# Density gain in power-modulated discharges

## The model and the claim

An oxygen plasma is driven by square power pulses of period $t_p$ and duty fraction $d$. The absorbed power density is $p_{on}$ for a time $d\,t_p$ and zero for the rest of the period, so its mean is $\bar p=d\,p_{on}$. The reference is a continuous-wave (CW) discharge in the same chamber and gas at the constant power density $\bar p$.

The plasma is treated as uniform. Let $n$ be the electron density and $T$ the electron temperature in energy units. The gas composition and the ratio of negative ions to electrons are held fixed, so that ionization and net electron loss have frequencies that depend on $T$ alone:

$$\frac{dn}{dt}=n\,[\nu_{iz}(T)-\nu(T)],\qquad \nu_{iz}=n_gK_{iz}(T).$$

Here $n_g$ is the gas density, $K_{iz}$ the ionization rate coefficient, and $\nu$ the loss to walls and by attachment less the gain by detachment. Detachment is taken to return fewer electrons than are lost, so that $\nu>0$ with the power on and off.

Let $Q(T)$ be the collisional power loss per electron and $\varepsilon_w(T)$ the energy that the electrons give up per electron lost. The energy balance is

$$\frac{d}{dt}\left(\tfrac32 nT\right)=p-n(Q+\nu\varepsilon_w).$$

Expanding the derivative and inserting the particle balance gives

$$\tfrac32\frac{dT}{dt}=\frac{p}{n}-L(T),\qquad L=Q+\nu\varepsilon_w+\tfrac32T(\nu_{iz}-\nu).$$

Thus $L(T)$ is the power per electron that holds the temperature at $T$. It is taken to increase with $T$, and so is the ratio $\nu_{iz}/\nu$. The CW state then has the temperature $T_c$ and density $n_c$ given by

$$\nu_{iz}(T_c)=\nu(T_c),\qquad n_c=\bar p/L(T_c).$$

Let $\tau_E$ be the time in which $T$ settles after a change of power, and $\tau_n$ the time in which $n$ changes appreciably, with $\tau_E\ll\tau_n$. The gain is $G=n/n_c$. The claim has two parts:

- For $t_p\ll\tau_E$, the plasma equals the CW plasma at mean power, and $G=1$.
- For $\tau_E\ll t_p\ll\tau_n$, with both parts of the period long compared with $\tau_E$,

$$d\,n_gK_{iz}(T_{on})=d\,\nu_{on}+(1-d)\,\nu_{off},\qquad G\le\frac1d\quad(\nu_{off}>0),$$

and $G$ approaches $1/d$ when $(1-d)\nu_{off}\ll d\,\nu_{on}$.

The subscripts denote values at the settled temperatures $T_{on}$ and $T_{off}$ of the two phases.

## Route 1: averaging the balances

In the periodic state $\ln n$ and $T$ return to their starting values after each period. Dividing the particle balance by $n$ and averaging both equations over a period gives

$$\langle\nu_{iz}\rangle=\langle\nu\rangle,\qquad \langle p/n\rangle=\langle L\rangle.$$

**Short period.** For $t_p\ll\tau_E$, neither $T$ nor $n$ can follow the pulses. With both constant, the averages become $\nu_{iz}(T)=\nu(T)$ and $\bar p/n=L(T)$. These are the CW equations, so $T=T_c$ and $n=n_c$.

**Intermediate period.** Now $n$ stays constant while $T$ settles in each phase.

1. With the power off, $T$ falls to $T_{off}$, where $L(T_{off})=0$. Ionization at this temperature is set to zero.
2. With the power on, $T$ rises to $T_{on}$, where $L(T_{on})=p_{on}/n$.
3. The transitions occupy a vanishing share of the period, so the particle average becomes

$$d\,\nu_{iz}(T_{on})=d\,\nu_{on}+(1-d)\,\nu_{off}.$$

This fixes $T_{on}$ without reference to power. The density follows from step 2, and with $\bar p=d\,p_{on}$ so does the gain:

$$n=\frac{p_{on}}{L(T_{on})},\qquad G=\frac{L(T_c)}{d\,L(T_{on})}.$$

To obtain the bound, divide the particle average by $d\,\nu_{on}$ and use $\nu_{off}>0$:

$$\frac{\nu_{iz}(T_{on})}{\nu_{on}}=1+\frac{(1-d)\,\nu_{off}}{d\,\nu_{on}}\ge1.$$

The ratio $\nu_{iz}/\nu$ equals 1 at $T_c$ and increases with $T$, hence $T_{on}\ge T_c$. Since $L$ also increases, $L(T_{on})\ge L(T_c)$ and $G\le1/d$.

When $(1-d)\nu_{off}\ll d\,\nu_{on}$, the right-hand side tends to 1, $T_{on}$ tends to $T_c$, and $G$ tends to $1/d$. The density is then $p_{on}/L(T_c)$, which is that of a CW discharge run at the peak power.

## Route 2: solving for the waveform

**Short period.** Hold $n$ fixed over a period and let $\bar T$ satisfy $L(\bar T)=\bar p/n$. Linearizing $L$ about $\bar T$ gives

$$\frac{dT}{dt}=\frac{2(p-\bar p)}{3n}-\frac{T-\bar T}{\tau},\qquad \tau=\frac{3}{2L'(\bar T)}.$$

The solution is an exponential in each phase. Joining the two so that $T$ repeats gives the difference between its highest and lowest values:

$$\Delta T=\frac{2p_{on}\tau}{3n}\,\frac{(1-e^{-d t_p/\tau})(1-e^{-(1-d)t_p/\tau})}{1-e^{-t_p/\tau}}.$$

For $t_p\ll\tau$ this becomes

$$\Delta T\to\frac{2p_{on}}{3n}\,d(1-d)\,t_p,$$

which vanishes with $t_p$. The temperature therefore stays at $\bar T$, and the density grows at the rate $\nu_{iz}(\bar T)-\nu(\bar T)$. A periodic state needs this rate to be zero, so $\bar T=T_c$ and $n=n_c$.

**Intermediate period.** Let the temperature settle at once after each switch. Take a fixed energy $W$ per ionization while power is on, so that $p_{on}=nW\nu_{iz}$. Take also one loss frequency $\nu_{on}$ for all powered states, including the CW reference. Then

$$\frac{dn}{dt}=\frac{p_{on}}{W}-\nu_{on}n\quad\text{(on)},\qquad \frac{dn}{dt}=-\nu_{off}n\quad\text{(off)}.$$

Define $N=p_{on}/(W\nu_{on})$, the CW density at peak power. The CW density at mean power is $n_c=dN$. With $n_0$ at the start and $n_1$ at the end of the powered phase, integration gives

$$n_1=N(1-a)+a\,n_0,\qquad n_0=b\,n_1,$$

$$a=e^{-\nu_{on}d t_p},\qquad b=e^{-\nu_{off}(1-d)t_p}.$$

Eliminating $n_0$ yields the highest density in the period:

$$n_1=N\,\frac{1-a}{1-ab}.$$

Because $\nu_{off}>0$, $b\le1$ and the fraction is at most 1. Hence $n_1\le N=n_c/d$, which bounds the gain by $1/d$ even before $t_p$ is made short compared with $\tau_n$.

For $t_p\ll\tau_n$, expanding the exponentials to first order gives

$$n=\frac{N\,d\,\nu_{on}}{d\,\nu_{on}+(1-d)\,\nu_{off}},\qquad G=\frac{\nu_{on}}{d\,\nu_{on}+(1-d)\,\nu_{off}}.$$

Since $\nu_{iz}=p_{on}/(nW)=\nu_{on}N/n$, the first formula is the balance $d\,\nu_{iz}=d\,\nu_{on}+(1-d)\nu_{off}$. As $\nu_{off}\to0$ at fixed $d$, the density tends to $N$ and the gain to $1/d$.

## What each route assumes

Both routes assume a uniform plasma, fixed gas composition, a fixed ratio of negative ions to electrons, rates set by $T$ alone, a positive net loss frequency $\nu$ in both phases, and no ionization in the settled off phase.

| | Route 1 | Route 2 |
|---|---|---|
| Energy per ionization | may vary with $T$ | fixed at $W$ for the intermediate period |
| Powered loss frequency | may vary with $T$ | fixed at $\nu_{on}$ for the intermediate period |
| Monotonic functions | $L$ and $\nu_{iz}/\nu$ | $L$ and $\nu_{iz}/\nu$ for the short period |
| Density within a period | constant | followed in time for the intermediate period |
| Origin of the bound | $T_{on}\ge T_c$ | electron loss in the off phase |

## A model at the given pulse settings

Take a pulse frequency of 20 kHz and $d=$ 0.25, so that $t_p=$ 50.0 µs and $1/d=$ 4.0. The model plasma has these assumed parameters:

- gas density $n_g=$ 3 × 10²¹ m⁻³;
- $K_{iz}=K_0e^{-W_i/T}$, with $K_0=$ 10⁻¹⁴ m³/s and $W_i=$ 12 eV;
- $\nu=\nu_1\sqrt{T/(1\ \mathrm{eV})}$, with $\nu_1=$ 2000 s⁻¹;
- $L=\nu_{iz}W_i+n_gK_xe^{-W_x/T}W_x+\kappa(T-T_{off})$, with $K_x=$ 5 × 10⁻¹⁵ m³/s, $W_x=$ 6 eV, $\kappa=$ 10⁶ s⁻¹ and $T_{off}=$ 0.05 eV.

The second term of $L$ represents excitation, and the third represents losses with low thresholds.

First check the time scales. After switching on, nine tenths of the temperature step takes 1.18 µs; after switching off, it takes 3.26 µs. Each is less than a fifth of its phase. The period is less than a fifth of $1/\nu_{on}=$ 433 µs, and the density falls by 1.7 percent in the off phase.

The balances give:

| Quantity | CW at mean power | Pulsed, power on |
|---|---|---|
| $T$ (eV) | 1.26 | 1.33 |
| $\nu$ (s⁻¹) | 2250 | 2310 |
| $L/\nu_{iz}$ (eV) | 898 | 635 |

With $\nu_{off}=$ 447 s⁻¹, Route 1 gives $G=$ 3.49. Route 2, with $W$ and $\nu_{on}$ held at their CW values, gives $G=$ 2.50. Both lie below $1/d$.

The two numbers differ because the model departs from the fixed values of Route 2. Its energy per ionization falls as $T$ rises from $T_c$ to $T_{on}$, which makes replacing the electrons lost in the off phase cheaper, while its powered loss frequency rises. If $\nu_{off}$ is reduced towards zero, $T_{on}$ returns to $T_c$, these differences vanish, and both routes give $1/d$.

The bound $G\le1/d$ for the intermediate period is compared here with the gains from the two routes as $d$ varies, with the other model parameters held fixed, including $\nu_{off}=$ 447 s⁻¹; the horizontal line is the short-period result $G=1$. Both gains stay between this line and the bound, and they fall further below the bound as $d$ decreases, because the loss in the off phase then weighs more heavily against that in the powered phase.

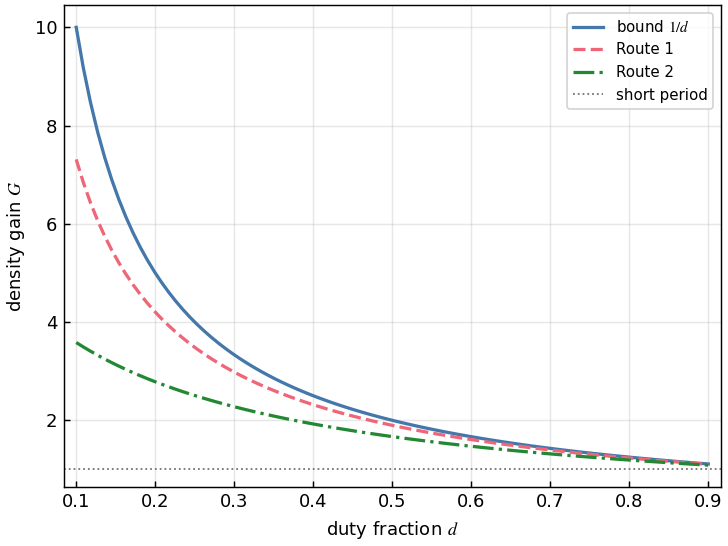

